# Optimised random phase approximation: from the core condition to a 1 mol/L electrolyte

A fluid of number density $\rho$ has the pair potential $v(r)=v_0(r)+w(r)$. The reference $v_0$ is infinite for $r<d$ and zero for $r>d$. With $\beta=1/k_BT$, write $u(r)=\beta w(r)$ and let $a=\beta F/V$ be the reduced free energy density.

Conventions: $\hat f(\mathbf k)=\int f(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d\mathbf r$, $h=g-1$, and $S(k)=1+\rho\hat h(k)$. The Ornstein–Zernike relation $\hat h=\hat c+\rho\hat c\hat h$ then reads $S=1/(1-\rho\hat c)$. A subscript 0 marks the reference fluid, with $S_0(k)>0$ and $g_0(r)=0$ for $r<d$.

Two particles never come closer than $d$, because the Boltzmann factor of such a configuration is zero. The true free energy therefore does not depend on $w(r)$ for $r<d$.

**Pause and predict.** Will an approximate free energy share this indifference to $w$ inside the core?

## Problem 1. The ring free energy

The random phase approximation (RPA) sets $c(r)=c_0(r)-u(r)$ at every $r$. Switch the perturbation on as $\lambda u$, with $0\le\lambda\le1$, and find the free energy.

### Solution

Differentiating the logarithm of the configuration integral gives

$$\frac{da}{d\lambda}=\frac{\rho^2}{2}\int g_\lambda(r)\,u(r)\,d\mathbf r .$$

In the RPA, $1-\rho\hat c=1/S_0+\lambda\rho\hat u$, so

$$S_\lambda(k)=\frac{S_0(k)}{1+\lambda\rho S_0(k)\hat u(k)} .$$

Split $g_\lambda=g_0+(g_\lambda-g_0)$ and apply Parseval's theorem to the second part:

$$\frac{da}{d\lambda}=\frac{\rho^2}{2}\int g_0u\,d\mathbf r+\frac{\rho}{2}\int\frac{d\mathbf k}{(2\pi)^3}\,(S_\lambda-S_0)\,\hat u .$$

Integration over $\lambda$ from 0 to 1 yields

$$a_{\rm RPA}=a_0+\frac{\rho^2}{2}\int g_0u\,d\mathbf r+a_{\rm ring},$$

$$a_{\rm ring}=\frac12\int\frac{d\mathbf k}{(2\pi)^3}\Big[\ln(1+\rho S_0\hat u)-\rho S_0\hat u\Big].$$

The premise is $1+\rho S_0\hat u>0$ for all $k>0$. It keeps the denominator of $S_\lambda$ positive along the whole path.

The transform $\hat u$ contains $u(r)$ from all distances, including $r<d$. The ring term thus depends on a function that has no physical meaning there.

**Pause and predict.** Which correlation function will appear when $a_{\rm RPA}$ is differentiated with respect to $u(r)$?

## Problem 2. Stationarity gives the core condition

Vary $u$ by $\delta u(r)$. Find the first variations of $a_{\rm ring}$ and $a_{\rm RPA}$. Then let $\delta u$ vanish for $r>d$ and demand stationarity. Is the stationary point a maximum or a minimum?

### Solution

The derivative of the bracket with respect to $\rho\hat u$ is

$$\frac{S_0}{1+\rho S_0\hat u}-S_0=S_{\rm RPA}-S_0=\rho(\hat h_{\rm RPA}-\hat h_0).$$

Returning to real space,

$$\delta a_{\rm ring}=\frac{\rho^2}{2}\int\big[g_{\rm RPA}(r)-g_0(r)\big]\,\delta u(r)\,d\mathbf r .$$

The first-order term contributes $\tfrac12\rho^2\int g_0\,\delta u\,d\mathbf r$, which cancels the $g_0$ above:

$$\frac{\delta a_{\rm RPA}}{\delta u(r)}=\frac{\rho^2}{2}\,g_{\rm RPA}(r).$$

So the derivative of the full RPA free energy is proportional to $g_{\rm RPA}$, and that of the ring term to $g_{\rm RPA}-g_0$. Inside the core $g_0=0$ and the two agree. Stationarity of the ring term under every $\delta u$ confined to $r<d$ therefore requires

$$g_{\rm RPA}(r)=0,\qquad r<d .$$

The RPA with $u$ chosen in this way is the optimised RPA (ORPA).

For the second question, $\ln(1+y)-y$ has the second derivative $-1/(1+y)^2<0$. The ring term is a strictly concave functional of $u$, and the admissible functions form a convex set. A stationary point is therefore the maximum of $a_{\rm ring}$ over core functions, and there is at most one.

**Pause and predict.** ORPA now fixes $g$ inside the core. What does it say about $c$ outside?

## Problem 3. The mean spherical approximation

The mean spherical approximation (MSA) is defined by $g=0$ for $r<d$ and $c=-\beta v$ for $r>d$. Show that ORPA coincides with it when the reference is treated in the Percus–Yevick approximation.

### Solution

For hard spheres the Percus–Yevick closure is $g_0=0$ for $r<d$ and $c_0=0$ for $r>d$. Outside the core the ORPA direct correlation function is then

$$c(r)=c_0(r)-u(r)=-u(r)=-\beta v(r),\qquad r>d .$$

Problem 2 supplies $g=0$ inside. These are the two MSA conditions.

Conversely, take an MSA solution $c$ with $S>0$ and define $u=c_0-c$ inside the core. This $u$ reproduces $c$ through the RPA and satisfies the core condition, so it is the ORPA function.

**Pause and predict.** In a mixture of positive and negative ions of equal size, can the hard-sphere reference tell the two species apart?

## Problem 4. Reduction of the restricted primitive model

The restricted primitive model has ions of charge $\pm q_e$ and common diameter $d$, each species with density $\rho/2$, in a continuum of relative permittivity $\varepsilon$. For $r>d$,

$$\beta w_{ij}(r)=z_iz_j\,u(r),\qquad u(r)=\frac{l_B}{r},\qquad l_B=\frac{q_e^2}{4\pi\varepsilon_0\varepsilon k_BT},$$

with $z_i=\pm1$. Keep the form $z_iz_ju(r)$ inside the core. Reduce the problem to one correlation function.

### Solution

Define $h_D=\tfrac12(h_{++}-h_{+-})$ and $c_D$ likewise. Subtracting the Ornstein–Zernike equation for $+-$ from that for $++$ gives

$$\hat h_D=\hat c_D+\rho\,\hat c_D\hat h_D .$$

The reference does not distinguish the species, so its $c_D$ is zero and the RPA gives $c_D=-u$. Hence

$$S_D=1+\rho\hat h_D=\frac{1}{1+\rho\hat u}.$$

The half-sum of the pair functions stays at its reference value:

$$g_{++}=g_0+h_D,\qquad g_{+-}=g_0-h_D .$$

The charging derivative is

$$\frac12\sum_{ij}\frac{\rho^2}{4}\int g_{ij}z_iz_ju\,d\mathbf r=\frac{\rho^2}{2}\int h_Du\,d\mathbf r .$$

The first-order term vanishes because $h_D=0$ in the reference. Repeating Problems 1 and 2 with $S_0$ replaced by 1,

$$a_{\rm ring}=\frac12\int\frac{d\mathbf k}{(2\pi)^3}\big[\ln(1+\rho\hat u)-\rho\hat u\big],\qquad \frac{\delta a_{\rm ring}}{\delta u(r)}=\frac{\rho^2}{2}h_D(r).$$

The core condition is $h_D(r)=0$ for $r<d$. Together with $g_0=0$ it makes both $g_{++}$ and $g_{+-}$ vanish there.

**Pause and predict.** Suppose the Coulomb form $l_B/r$ is simply continued to $r=0$. Is $h_D$ zero in the core?

With $\kappa^2=4\pi\rho l_B$ one has $\rho\hat u=\kappa^2/k^2$, so $\rho\hat h_D=-\kappa^2/(k^2+\kappa^2)$ and

$$h_D(r)=-\frac{l_B}{r}e^{-\kappa r}.$$

This is nonzero at every finite $r$, so the plain continuation violates the core condition.

## Problem 5. A trial core function

Measure lengths in units of $d$ in this problem and the next, and set $x=\kappa d$. Try a linear function in the core,

$$u(r)=l_B(A-Cr),\quad r<1;\qquad u(r)=\frac{l_B}{r},\quad r>1 .$$

Choose $A$ and $C$ so that $1+\rho\hat u$ factorises as $P(k)P(-k)/k^4$ with

$$P(k)=k^2+2iGk-2G^2\big(1-e^{ik}\big),\qquad G>0 .$$

### Solution

The radial transform is $\rho\hat u=(4\pi\rho/k)\int_0^\infty r\,u(r)\sin kr\,dr$. With a convergence factor $e^{-\epsilon r}$ and $\epsilon\to0^+$, the outer part is $\int_1^\infty\sin kr\,dr=\cos k/k$. The inner part follows by partial integration. Together,

$$\rho\hat u=\frac{x^2}{k^2}\Big[(1-A+C)\cos k+(A-2C)\frac{\sin k}{k}+2C\,\frac{1-\cos k}{k^2}\Big].$$

Multiplying out the proposed factors gives

$$P(k)P(-k)=k^4+4G^2k^2\cos k+8G^3k\sin k+8G^4(1-\cos k).$$

Comparison of the three terms requires

$$x^2(1-A+C)=4G^2,\qquad x^2(A-2C)=8G^3,\qquad x^2C=4G^4 .$$

Add the three equations. The left side is $x^2$ and the right side is $4G^2(1+G)^2$, so

$$x=2G(1+G),\qquad G=\frac{\sqrt{1+2x}-1}{2}.$$

With $B=G/(1+G)$ the coefficients are $C=B^2$ and $A=2B$. The trial function is

$$u(r)=l_B\,(2B-B^2r),\qquad r<1 .$$

**Pause and predict.** The factorisation was a guess. Which single property must now be checked to make this the ORPA function?

## Problem 6. Proof of the core condition

Show that $h_D(r)=0$ for $r<1$. Obtain from the same calculation the mean Coulomb interaction per ion in units of $k_BT$,

$$E=\frac{\rho}{2}\int h_D(r)\,\frac{l_B}{r}\,d\mathbf r .$$

### Solution

**Step 1: split the structure factor.** Let $p(k)=k^2+2iGk-2G^2$, so that $P(k)=p(k)+2G^2e^{ik}$. Since $e^{ik}e^{-ik}=1$,

$$[P(k)-p(k)]\,[P(-k)-p(-k)]=4G^4 .$$

Also $p(k)p(-k)=k^4+4G^4$. Expanding the product and dividing by $P(k)P(-k)$ gives

$$S_D(k)-1=\frac{k^4}{P(k)P(-k)}-1=-2G^2\left[\frac{e^{ik}}{P(k)}+\frac{e^{-ik}}{P(-k)}\right].$$

**Step 2: locate the zeros of $P$.** Put $k=iz$. The upper half-plane of $k$ becomes ${\rm Re}\,z>0$, and $P=0$ becomes

$$z^2+2Gz+2G^2=2G^2e^{-z}.$$

For $z=\sigma+i\tau$ with $\sigma\ge0$, the squared modulus of the left side is

$$[(\sigma+G)^2+(\tau-G)^2]\,[(\sigma+G)^2+(\tau+G)^2].$$

It increases with $\sigma$ and equals $\tau^4+4G^4$ at $\sigma=0$. The squared modulus of the right side is at most $4G^4$. Equality needs $z=0$. Thus $P$ has one zero in the closed upper half-plane, at $k=0$, where $P(k)\approx ixk$.

**Step 3: integrate.** Define

$$H(r)=2\pi\rho\int_r^\infty s\,h_D(s)\,ds .$$

Partial integration of the radial transform gives $S_D-1=2\int_0^\infty H(r)\cos kr\,dr$, and therefore

$$H(r)=\frac{1}{2\pi}\int_{-\infty}^{\infty}e^{ikr}\,[S_D(k)-1]\,dk .$$

Insert Step 1 and replace $k$ by $-k$ in the second term. Taking principal values at $k=0$,

$$H(r)=-\frac{G^2}{\pi}\;{\rm PV}\!\int_{-\infty}^{\infty}\frac{e^{ik(1+r)}+e^{ik(1-r)}}{P(k)}\,dk .$$

For $0\le r\le1$ both exponentials are bounded in the upper half-plane and $1/P$ falls as $1/k^2$, so the contour closes there. Each term gives $\pi i$ times its residue $1/(ix)$ at the origin, that is $\pi/x$. Hence

$$H(r)=-\frac{2G^2}{x}=-B,\qquad 0\le r\le1 .$$

$H$ is constant in the core. Because $H'(r)=-2\pi\rho\,r\,h_D(r)$, this proves $h_D(r)=0$ for $0<r<1$. By the concavity shown in Problem 2, no other core function does the same.

**Step 4: read off the interaction.** The definition of $E$ is $l_BH(0)$. With $d$ restored,

$$E=-\frac{l_B}{d}\,B .$$

**Pause and predict.** To get the free energy one must charge the ions gradually, and the optimal core function changes on the way. Does that change contribute?

## Problem 7. Free energy and contact values

Find $a_{\rm ring}$ at the optimum, the electrostatic part of the chemical potential, and $h_D$ just outside contact. Compare the free energy with that of the plain Coulomb continuation.

### Solution

Increase $l_B$ from zero at fixed $\rho$ and $d$. The change of the core function contributes nothing, since $a_{\rm ring}$ is stationary with respect to it. What remains is the explicit change of $l_B/r$ outside:

$$\frac{da_{\rm ring}}{dl_B}=\frac{\rho E}{l_B}=-\frac{\rho B}{d}.$$

From $x^2=4\pi\rho l_Bd^2$ follows $dl_B=x\,dx/(2\pi\rho d^2)$. Using $xB=1+x-\sqrt{1+2x}$,

$$a_{\rm ring}=-\frac{1}{2\pi d^3}\int_0^x\big(1+t-\sqrt{1+2t}\big)\,dt=-\frac{G^3}{\pi d^3}\Big(\frac23+G\Big).$$

The electrostatic chemical potential per ion is $\partial a_{\rm ring}/\partial\rho$ at fixed $l_B$ and $d$. Since $x\propto\sqrt\rho$,

$$\ln\gamma_{\rm el}=\frac{x}{2\rho}\frac{\partial a_{\rm ring}}{\partial x}=-\frac{x^2B}{4\pi\rho d^3}=-\frac{l_B}{d}B .$$

For the contact value, $\hat h_D-\hat c_D=\rho\hat c_D\hat h_D$ falls as $1/k^4$, so $h_D-c_D$ is continuous at $r=d$. The jump of $h_D$ equals the jump of $c_D=-u$, and $h_D$ is zero inside:

$$h_D(d^+)=-\frac{l_B}{d}\big(1-2B+B^2\big)=-\frac{l_B}{d}(1-B)^2 .$$

For the plain continuation, $\rho\hat u=\kappa^2/k^2$ and

$$\frac{da_{\rm ring}}{d\kappa}=-\frac{\kappa^3}{2\pi^2}\int_0^\infty\frac{dk}{k^2+\kappa^2}=-\frac{\kappa^2}{4\pi},\qquad a_{\rm ring}^{\rm plain}=-\frac{\kappa^3}{12\pi}.$$

Its density derivative is $\ln\gamma_{\rm el}^{\rm plain}=-\kappa l_B/2$. The optimum is a maximum over core functions, so $a_{\rm ring}^{\rm plain}<a_{\rm ring}$.

**Pause and predict.** Contact between like charges is described by $g_0+h_D$. Since $h_D(d^+)$ is negative, is the sum still positive for the solution below?

## Problem 8. Aqueous NaCl as a restricted primitive model

Apply the result to a salt concentration of 1 mol/L at 300 K. The model replaces water by a continuum of assumed relative permittivity 80 and gives both ions the assumed diameter 0.4 nm. Evaluate the core function, the contact values and the thermodynamics. Use Percus–Yevick for the reference.

### Solution

**Lengths.** Each formula unit supplies two ions, so $\rho=2N_Ac_{\rm salt}$, which is 1.20 nm$^{-3}$. The Bjerrum length $l_B$ is 0.696 nm and $\kappa$ is 3.25 nm$^{-1}$. Hence

- $x=\kappa d$ is 1.30,
- $G$ is 0.448,
- $B$ is 0.310.

**Core function.** In units of $k_BT$, the optimised $u$ is 1.08 at $r=0$ and 0.911 just inside contact. Just outside, the Coulomb value is 1.74. The step at $r=d$ produces the contact value $h_D(d^+)$ of −0.830.

**Contact values.** The packing fraction $\eta=\pi\rho d^3/6$ is 0.0404. The Percus–Yevick contact value

$$g_0(d^+)=\frac{1+\eta/2}{(1-\eta)^2}$$

is 1.11. Therefore $g_{++}(d^+)$ is 0.278 and $g_{+-}(d^+)$ is 1.94. The like-charge value is positive, which answers the last prediction.

**Effect of optimisation.** The plain column continues $l_B/r$ into the core; the ORPA column uses the function from Problem 5.

| Quantity | Plain RPA | ORPA |
|---|---|---|
| $h_D(d/2)$ | −1.82 | 0 |
| $\beta F_{\rm ring}/N$ | −0.753 | −0.415 |
| $\ln\gamma_{\rm el}$ | −1.13 | −0.539 |

At $r=d/2$ the reference has $g_0=0$, so plain RPA assigns like charges the negative pair distribution −1.82 and opposite charges the positive value 1.82. ORPA gives zero for both. The ring free energy rises on optimisation, in agreement with the maximum property.

Plain RPA is compared with ORPA through the ring free energy per ion, $\beta F_{\rm ring}/N$, plotted against salt concentration at fixed temperature 300 K, relative permittivity 80 and ion diameter 0.4 nm. The two curves nearly coincide in dilute solution and separate as salt is added, with ORPA always the higher.

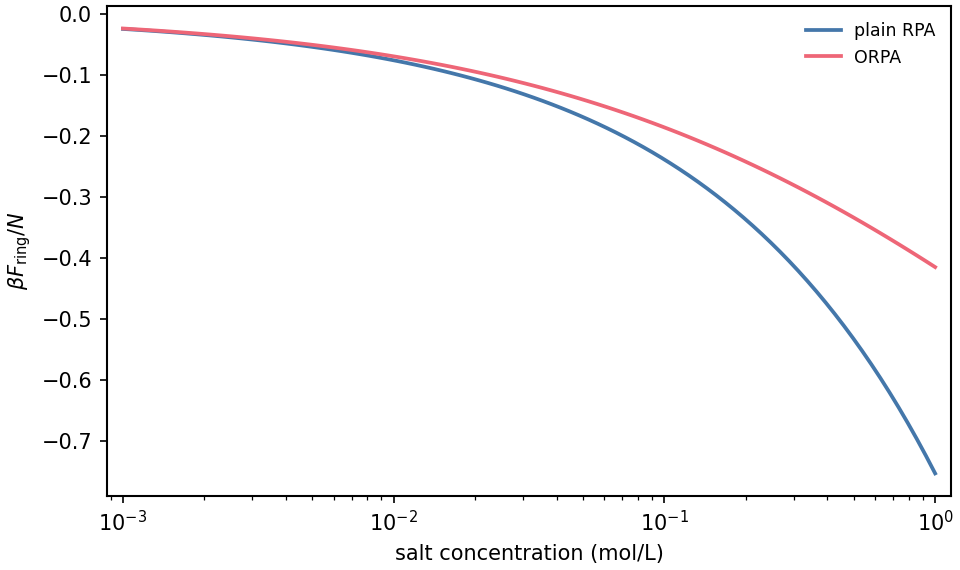

The electrostatic factor in the mean activity coefficient is $\gamma_{\rm el}=e^{-l_BB/d}$, which is 0.583 in ORPA. With the Percus–Yevick reference, these pair correlations are also those of the MSA for this model solution.